\section*{Two-marker separation of interstitial and vacancy supersaturations}

\subsection*{Problem}

Two dilute dopant marker layers, $A$ and $B$, lie in a silicon crystal that is annealed for a time $t$ at constant temperature after an implantation. Both markers see the same concentrations of self-interstitials and of vacancies, and the broadening of each marker is measured.

(a) Find the two defect supersaturations and their errors from the diffusion equation and a matrix inversion. (b) Find them again, independently, by counting atomic displacements and fitting a line by maximum likelihood. (c) Evaluate them for a nearly singular model pair that stands for phosphorus and boron. (d) State what each route assumes.

\subsection*{Conventions}

Depth is $x$, and $\tau$ is the running time, $0\le\tau\le t$. The interstitial and vacancy concentrations are $C_I$ and $C_V$, and a star marks an equilibrium value at the anneal temperature. The instantaneous supersaturations and their time averages are
\begin{equation}
s_k(\tau)=\frac{C_k(\tau)}{C_k^*},\qquad S_k=\frac1t\int_0^t s_k(\tau)\,d\tau,\qquad k=I,V .
\label{eq:S}
\end{equation}
Equilibrium thus corresponds to $S_k=1$ and undersaturation to $S_k<1$. The equilibrium diffusivity of marker $X=A,B$ is the sum of an interstitial part and a vacancy part, which define its interstitial fraction $f_X$, a number between 0 and 1:
\begin{equation}
D_X^*=D_{XI}^*+D_{XV}^*,\qquad f_X=\frac{D_{XI}^*}{D_X^*},\qquad \Delta=f_A-f_B .
\label{eq:f}
\end{equation}
With $v_X$ the variance of the normalised depth profile, the enhancement of the marker is defined as
\begin{equation}
e_X=\frac{v_X(t)-v_X(0)}{2D_X^*\,t}.
\label{eq:e}
\end{equation}
The quantities $D_X^*$ and $f_X$ are taken as known. The readings of $e_A$ and $e_B$ carry independent errors of zero mean and nonzero standard deviations $\sigma_A$ and $\sigma_B$. The resulting standard deviations of $S_I$ and $S_V$ are written $\sigma_I$ and $\sigma_V$. The label $X$ is dropped while a single marker is discussed.

\subsection*{(a) First route: diffusion equation and matrix inversion}

\paragraph{Step 1: the diffusivity.}
Let the substitutional dopant, of concentration $C$, be immobile. Dopant moves as dopant--interstitial and dopant--vacancy pairs, with concentrations $P_I$ and $P_V$ and constant diffusivities $d_I$ and $d_V$. Assume that pairing is in local equilibrium, so that the law of mass action gives
\begin{equation}
P_I=K_I\,C\,C_I,\qquad P_V=K_V\,C\,C_V .
\label{eq:mass}
\end{equation}
The Fermi level is taken as constant in space and time, so that $K_I$ and $K_V$ are constants and no electric field drives the pairs. We work in the limit of a small paired fraction, in which $C$ is also the total dopant concentration. If $C_I$ and $C_V$ are uniform across the marker, Fick's law for the pairs gives the dopant flux
\begin{equation}
J=-d_I\frac{\partial P_I}{\partial x}-d_V\frac{\partial P_V}{\partial x}
=-\left(d_IK_IC_I+d_VK_VC_V\right)\frac{\partial C}{\partial x}.
\label{eq:flux}
\end{equation}
The bracket is the dopant diffusivity $D(\tau)$. Its equilibrium value identifies $D_I^*=d_IK_IC_I^*$ and $D_V^*=d_VK_VC_V^*$. With \eqref{eq:S} and \eqref{eq:f}, conservation of dopant then reads
\begin{equation}
\frac{\partial C}{\partial\tau}=D(\tau)\frac{\partial^2C}{\partial x^2},\qquad
D(\tau)=D^*\left[f\,s_I(\tau)+(1-f)\,s_V(\tau)\right].
\label{eq:pde}
\end{equation}

\paragraph{Step 2: the broadening.}
Let the profile and its slope decay fast enough on both sides for boundary terms to vanish. Multiply \eqref{eq:pde} by 1, $x$ and $x^2$ in turn and integrate by parts. The first two integrals show that the dose $Q=\int C\,dx$ and the mean depth are constant. The third gives
\begin{equation}
\frac{d}{d\tau}\int x^2C\,dx=-2D\int x\,\frac{\partial C}{\partial x}\,dx=2DQ .
\label{eq:moment}
\end{equation}
Hence $dv/d\tau=2D(\tau)$, whatever the initial shape of the profile. Integration over the anneal and division by $2D^*t$ give
\begin{equation}
e=f\,S_I+(1-f)\,S_V .
\label{eq:law}
\end{equation}

\paragraph{Step 3: the inversion.}
Written for both markers, \eqref{eq:law} is the linear system
\begin{equation}
\begin{pmatrix}e_A\\ e_B\end{pmatrix}=M\begin{pmatrix}S_I\\ S_V\end{pmatrix},\qquad
M=\begin{pmatrix}f_A&1-f_A\\ f_B&1-f_B\end{pmatrix}.
\label{eq:system}
\end{equation}
Its determinant is $f_A(1-f_B)-f_B(1-f_A)=\Delta$. If $\Delta=0$, both markers have the same fraction $f$, and a change of $(S_I,S_V)$ along $(1-f,\,-f)$ alters neither enhancement, so the system has no unique solution. If $\Delta\ne0$,
\begin{equation}
M^{-1}=\frac1\Delta\begin{pmatrix}1-f_B&-(1-f_A)\\ -f_B&f_A\end{pmatrix},
\label{eq:inverse}
\end{equation}
and the supersaturations are
\begin{equation}
\boxed{S_I=\frac{(1-f_B)e_A-(1-f_A)e_B}{f_A-f_B},\qquad
S_V=\frac{f_Ae_B-f_Be_A}{f_A-f_B}.}
\label{eq:result}
\end{equation}

\paragraph{Step 4: the errors.}
Since \eqref{eq:result} is linear in the readings, errors $\epsilon_A$ and $\epsilon_B$ of any size shift the results by
\begin{equation}
\delta S_I=\frac{(1-f_B)\epsilon_A-(1-f_A)\epsilon_B}{\Delta},\qquad
\delta S_V=\frac{f_A\epsilon_B-f_B\epsilon_A}{\Delta}.
\label{eq:shift}
\end{equation}
Both shifts have zero mean. Square them and average, using $\langle\epsilon_X^2\rangle=\sigma_X^2$ and $\langle\epsilon_A\epsilon_B\rangle=0$:
\begin{equation}
\sigma_I^2=\frac{(1-f_B)^2\sigma_A^2+(1-f_A)^2\sigma_B^2}{\Delta^2},\qquad
\sigma_V^2=\frac{f_B^2\sigma_A^2+f_A^2\sigma_B^2}{\Delta^2}.
\label{eq:var}
\end{equation}
The average of their product is the covariance,
\begin{equation}
\operatorname{cov}(S_I,S_V)=-\frac{f_B(1-f_B)\sigma_A^2+f_A(1-f_A)\sigma_B^2}{\Delta^2}\le0 .
\label{eq:cov}
\end{equation}
Subtraction of the two formulas in \eqref{eq:result} gives the difference of the supersaturations and its standard deviation:
\begin{equation}
S_I-S_V=\frac{e_A-e_B}{\Delta},\qquad
\sigma_{I-V}=\frac{\sqrt{\sigma_A^2+\sigma_B^2}}{|\Delta|}.
\label{eq:diff}
\end{equation}
Each of the three standard deviations carries the factor $1/|f_A-f_B|$.

\subsection*{(b) Second route: counting displacements and fitting a line}

\paragraph{Step 1: the random walk.}
Follow one dopant atom, which rests between instantaneous migration events. Events caused by interstitials occur at the mean rate $\Gamma_Is_I(\tau)$ and events caused by vacancies at the mean rate $\Gamma_Vs_V(\tau)$, where $\Gamma_I$ and $\Gamma_V$ are the equilibrium rates. An event changes the depth by a random amount of zero mean and of mean square $\ell_I^2$ or $\ell_V^2$, according to its kind. These displacements are independent of one another, of the numbers of events and of the starting depth.

Let $\xi$ be the total displacement after $n_I$ events of the first kind and $n_V$ of the second. The cross terms in $\xi^2$ average to zero, which leaves $n_I\ell_I^2+n_V\ell_V^2$. The mean numbers of events are the time integrals of the rates, $\langle n_k\rangle=\Gamma_ktS_k$. Because $\xi$ is uncorrelated with the starting depth, its variance adds to that of the initial profile:
\begin{equation}
v(t)-v(0)=\langle\xi^2\rangle=t\left(\Gamma_I\ell_I^2S_I+\Gamma_V\ell_V^2S_V\right).
\label{eq:walk}
\end{equation}
In equilibrium the same quantity is $2D^*t$, by the definition of a diffusivity through the mean square displacement. Therefore
\begin{equation}
2D^*=\Gamma_I\ell_I^2+\Gamma_V\ell_V^2,\qquad
f=\frac{\Gamma_I\ell_I^2}{\Gamma_I\ell_I^2+\Gamma_V\ell_V^2}.
\label{eq:share}
\end{equation}
The fraction $f$ is the interstitial share of the equilibrium mean square displacement. Dividing \eqref{eq:walk} by $2D^*t$ shows that every marker in the given defect field lies on one straight line in the plane of enhancement against fraction,
\begin{equation}
E(f)=S_V+(S_I-S_V)f,\qquad E(0)=S_V,\qquad E(1)=S_I .
\label{eq:line}
\end{equation}
The supersaturations are the heights of this line at the two ends of the interval $0\le f\le1$.

\paragraph{Step 2: the most likely line.}
Let $e_A$ and $e_B$ now denote the readings, and let their errors be Gaussian. The likelihood of a trial line is proportional to $\exp(-\chi^2/2)$, with
\begin{equation}
\chi^2=\frac{r_A^2}{\sigma_A^2}+\frac{r_B^2}{\sigma_B^2},\qquad r_X=e_X-E(f_X).
\label{eq:chi}
\end{equation}
Define a total variance, two weights whose sum is 1, and a pivot:
\begin{equation}
\Sigma=\sigma_A^2+\sigma_B^2,\quad u_A=\frac{\sigma_B^2}{\Sigma},\quad u_B=\frac{\sigma_A^2}{\Sigma},\quad f_0=u_Af_A+u_Bf_B .
\label{eq:pivot}
\end{equation}
Describe the trial line by its height $p$ at the pivot and its slope $q$, so that $E(f)=p+q(f-f_0)$. For any two numbers $r_A$ and $r_B$,
\begin{equation}
\frac{r_A^2}{\sigma_A^2}+\frac{r_B^2}{\sigma_B^2}
=\frac{(u_Ar_A+u_Br_B)^2}{\sigma_p^2}+\frac{(r_A-r_B)^2}{\Sigma},\qquad
\sigma_p^2=\frac{\sigma_A^2\sigma_B^2}{\Sigma}.
\label{eq:identity}
\end{equation}
Indeed, on the right the cross terms $\pm2r_Ar_B/\Sigma$ cancel, the coefficient of $r_A^2$ is $(\sigma_B^2/\sigma_A^2+1)/\Sigma=1/\sigma_A^2$, and that of $r_B^2$ follows by symmetry. For the residuals of the trial line, the choice of pivot removes $q$ from the first square and $p$ drops out of the second:
\begin{equation}
u_Ar_A+u_Br_B=u_Ae_A+u_Be_B-p,\qquad r_A-r_B=e_A-e_B-q\Delta .
\label{eq:residuals}
\end{equation}
If $\Delta=0$, the likelihood does not depend on $q$ and the slope is undetermined. If $\Delta\ne0$,
\begin{equation}
\chi^2=\frac{(p-\hat p)^2}{\sigma_p^2}+\frac{(q-\hat q)^2}{\sigma_q^2},
\label{eq:squares}
\end{equation}
where
\begin{equation}
\hat p=u_Ae_A+u_Be_B,\qquad \hat q=\frac{e_A-e_B}{\Delta},\qquad \sigma_q^2=\frac{\Sigma}{\Delta^2}.
\label{eq:best}
\end{equation}
The likelihood is greatest at $p=\hat p$ and $q=\hat q$, where $\chi^2=0$.

\paragraph{Step 3: the ends of the line.}
Since $\chi^2$ vanishes, the most likely line passes through both measured points. It has slope $\hat q$ and contains $(f_B,e_B)$, so
\begin{equation}
\hat E(f)=e_B+(f-f_B)\frac{e_A-e_B}{\Delta}=\frac{(f-f_B)e_A-(f-f_A)e_B}{\Delta}.
\label{eq:fit}
\end{equation}
Its heights at $f=1$ and $f=0$ are
\begin{equation}
\boxed{S_I=\frac{(1-f_B)e_A-(1-f_A)e_B}{f_A-f_B},\qquad
S_V=\frac{f_Ae_B-f_Be_A}{f_A-f_B},}
\label{eq:result2}
\end{equation}
in agreement with \eqref{eq:result}.

\paragraph{Step 4: the errors.}
The map from $(e_A,e_B)$ to $(\hat p,\hat q)$ is linear and has a constant Jacobian. For given true values $p$ and $q$, the function $\exp(-\chi^2/2)$ is therefore, up to normalisation, the joint probability density of $\hat p$ and $\hat q$. By \eqref{eq:squares} it factorises, so the height and the slope are independent Gaussian variables with variances $\sigma_p^2$ and $\sigma_q^2$. It follows that
\begin{equation}
\operatorname{var}\hat E(f)=\sigma_p^2+(f-f_0)^2\,\frac{\Sigma}{\Delta^2}.
\label{eq:lever}
\end{equation}
The first term is the uncertainty of the height at the pivot and does not contain $\Delta$. The second is the uncertainty of the slope, carried over the distance from the pivot to $f$.

To compare with the first route, put $r_A=f-f_A$ and $r_B=f-f_B$ in \eqref{eq:identity} and multiply by $\sigma_A^2\sigma_B^2/\Delta^2$. The right side becomes that of \eqref{eq:lever}, whence
\begin{equation}
\operatorname{var}\hat E(f)=\frac{(f-f_B)^2\sigma_A^2+(f-f_A)^2\sigma_B^2}{\Delta^2}.
\label{eq:band}
\end{equation}
At $f=1$ and $f=0$ this reproduces \eqref{eq:var}. The slope is $S_I-S_V$, so $\sigma_q$ reproduces \eqref{eq:diff}. The covariance of the two ends is $\sigma_p^2-f_0(1-f_0)\sigma_q^2$. It equals \eqref{eq:cov}, because the variances of two quantities and of their difference fix their covariance.

\subsection*{(c) A nearly singular pair}

\paragraph{The growth of the errors.}
For equal reading errors, $\sigma_A=\sigma_B=\sigma$, the pivot is the mean fraction $\bar f=(f_A+f_B)/2$, and \eqref{eq:lever} gives
\begin{equation}
\sigma_I=\sigma\sqrt{\frac12+\frac{2(1-\bar f)^2}{\Delta^2}},\qquad
\sigma_V=\sigma\sqrt{\frac12+\frac{2\bar f^{\,2}}{\Delta^2}} .
\label{eq:equal}
\end{equation}
As $\Delta\to0$ at fixed $\sigma$ and fixed $\bar f$ strictly between 0 and 1,
\begin{equation}
\sigma_I\simeq\frac{\sqrt2\,(1-\bar f)\,\sigma}{|\Delta|},\qquad
\sigma_V\simeq\frac{\sqrt2\,\bar f\,\sigma}{|\Delta|}.
\label{eq:asymptote}
\end{equation}
Both errors grow as $1/|\Delta|$, in the ratio $\sigma_V/\sigma_I\to\bar f/(1-\bar f)$. The condition of fixed $\bar f$ is needed: if instead $f_A=1$, then \eqref{eq:result} gives $S_I=e_A$ and $\sigma_I=\sigma$, however closely $f_B$ approaches 1.

\paragraph{Values.}
Let $A$ stand for phosphorus and $B$ for boron, with the assumed fractions $f_A=0.98$ and $f_B=0.94$. These are parameters of a model, and all the following numbers belong to that model. They give $\Delta=0.04$ and $\bar f=0.96$. Take as given readings $e_A=20.0$ and $e_B=19.2$, each with $\sigma=0.5$. Equations \eqref{eq:result} and \eqref{eq:var} yield
\begin{equation}
S_I=20.4\pm0.8,\qquad S_V=0.4\pm17.0.
\label{eq:numbers}
\end{equation}
By \eqref{eq:cov} the correlation coefficient $\operatorname{cov}(S_I,S_V)/(\sigma_I\sigma_V)$ is $-0.88$.

The interstitial supersaturation is determined to 3.9\,\%, because the end $f=1$ lies at a distance of 0.04 from the pivot. The end $f=0$ lies at a distance of 0.96, and the reading error is multiplied there by 33.9. Since $|S_V-1|<\sigma_V$, the readings do not decide whether the vacancies are undersaturated or supersaturated. To reduce $\sigma_V$ to the present value of $|S_V-1|$ would require $\sigma=0.018$, which is 0.088\,\% of $e_A$.

For $\Delta>0$, the estimate of $S_V$ is negative when $e_A/e_B$ exceeds $f_A/f_B$. Here these ratios are 1.0417 and 1.0426. If the central values in \eqref{eq:numbers} are the true ones and the errors are Gaussian, a repeated measurement gives a negative estimate with probability $\frac12\operatorname{erfc}[S_V/(\sqrt2\,\sigma_V)]=0.49$. A negative estimate is thus compatible with a positive true concentration.

The fraction $f$ runs from 0 to 1 in the figure, which shows the most likely line $\hat E(f)$ and the curves one standard deviation (s.d.) above and below it, from \eqref{eq:lever}, for the two readings at $f_A=0.98$ and $f_B=0.94$ with $\sigma=0.5$. The band between these curves is narrowest at the pivot $\bar f=0.96$ and is still narrow at $f=1$, where the height of the line is $S_I$. At $f=0$, where the height is $S_V$, its half-width has grown to $\sigma_V=17.0$, and it covers both the equilibrium value 1 and negative values.

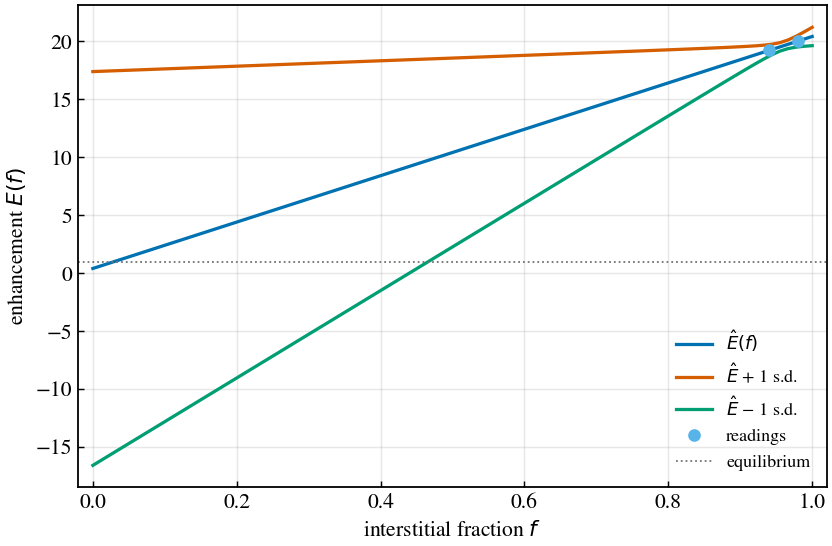

\paragraph{Dependence on the separation.}
At the same $\bar f$ and $\sigma$, equation \eqref{eq:equal} gives the following errors.
\begin{center}
\begin{tabular}{ccc}
$\Delta$ & $\sigma_I$ & $\sigma_V$\\ \hline
0.08 & 0.50 & 8.5\\
0.04 & 0.79 & 17.0\\
0.02 & 1.46 & 33.9\\
0.01 & 2.85 & 67.9
\end{tabular}
\end{center}
Each halving of $\Delta$ very nearly doubles $\sigma_V$. The first row has $f_A=1$ and hence $\sigma_I=\sigma$. If marker $B$ of the original pair is replaced by a model marker with an assumed fraction of 0.1 and the same reading error, \eqref{eq:var} gives $\sigma_V=0.56$, smaller than in \eqref{eq:numbers} by a factor of 30.

\subsection*{(d) What each route assumes}

\paragraph{The first route.}
Its transport premises are local mass action between dopant, defects and pairs, a small paired fraction, Fick's law for the pairs, a constant Fermi level, and defect concentrations that are uniform across each marker. They make the dopant obey the linear diffusion equation \eqref{eq:pde}. The variance then follows without a premise on the profile shape beyond its decay at large distance. The error formulas use the means, variances and covariance of the reading errors. They therefore hold for uncorrelated errors of any distribution with zero mean and finite variance.

\paragraph{The second route.}
It uses neither a diffusion equation nor mass action. Its transport premises are instantaneous events, rates proportional to the respective defect concentrations and independent of depth, and independent displacements of zero mean whose finite mean squares do not depend on the supersaturations. The distribution of the displacements is otherwise free, and the number of events per atom need not be large. Its statistical premise is stronger, since the likelihood requires independent Gaussian errors. The estimates \eqref{eq:result2} do not depend on the weights, because the fitted line passes through both points.

\paragraph{Both routes.}
Both assume a constant temperature, two additive mechanisms each linear in its own defect concentration, and a marker that loses no atoms to clusters, traps or boundaries. Both need $f_A\ne f_B$, known values of $f_X$ and $D_X^*$, and the same $S_I$ and $S_V$ at the two markers. Neither imposes a relation between $S_I$ and $S_V$ or a form for their time dependence. Both deliver the averages \eqref{eq:S}, so two transients with equal averages give equal enhancements.

\paragraph{Sensitivity to the shared premises.}
Suppose that marker $B$ sees $(1+\eta)S_I$ while marker $A$ sees $S_I$, with $S_V$ common to both. Then $e_B$ changes by $\eta f_BS_I$, and \eqref{eq:shift} gives
\begin{equation}
\delta S_I=-\frac{(1-f_A)f_B}{\Delta}\,\eta S_I,\qquad
\delta S_V=\frac{f_Af_B}{\Delta}\,\eta S_I .
\label{eq:mismatch}
\end{equation}
For the model pair and $\eta=0.01$, the shifts are $-0.096$ and $4.7$. The second is larger than $S_V$ itself.

The dependence on the fractions follows from differentiating \eqref{eq:result} at fixed readings and using \eqref{eq:law}:
\begin{equation}
\frac{\partial S_V}{\partial f_A}=\frac{f_B(S_I-S_V)}{\Delta},\qquad
\frac{\partial S_V}{\partial f_B}=-\frac{f_A(S_I-S_V)}{\Delta}.
\label{eq:fractions}
\end{equation}
An error in a fraction is thus multiplied both by $1/\Delta$ and by the difference of the supersaturations. Evaluating \eqref{eq:result} for the same readings with $f_B$ raised by 0.005 gives $S_I=20.5$ and $S_V=-2.4$.

Finally, if both equilibrium diffusivities are wrong by one common factor, both enhancements are rescaled alike, and by linearity $S_I$ and $S_V$ are rescaled by the same factor as the enhancements. Likewise a common additive error $\epsilon_A=\epsilon_B=\epsilon$ gives $\delta S_I=\delta S_V=\epsilon$ in \eqref{eq:shift}. The amplification by $1/|f_A-f_B|$ therefore acts on the difference $\epsilon_A-\epsilon_B$ of the two reading errors.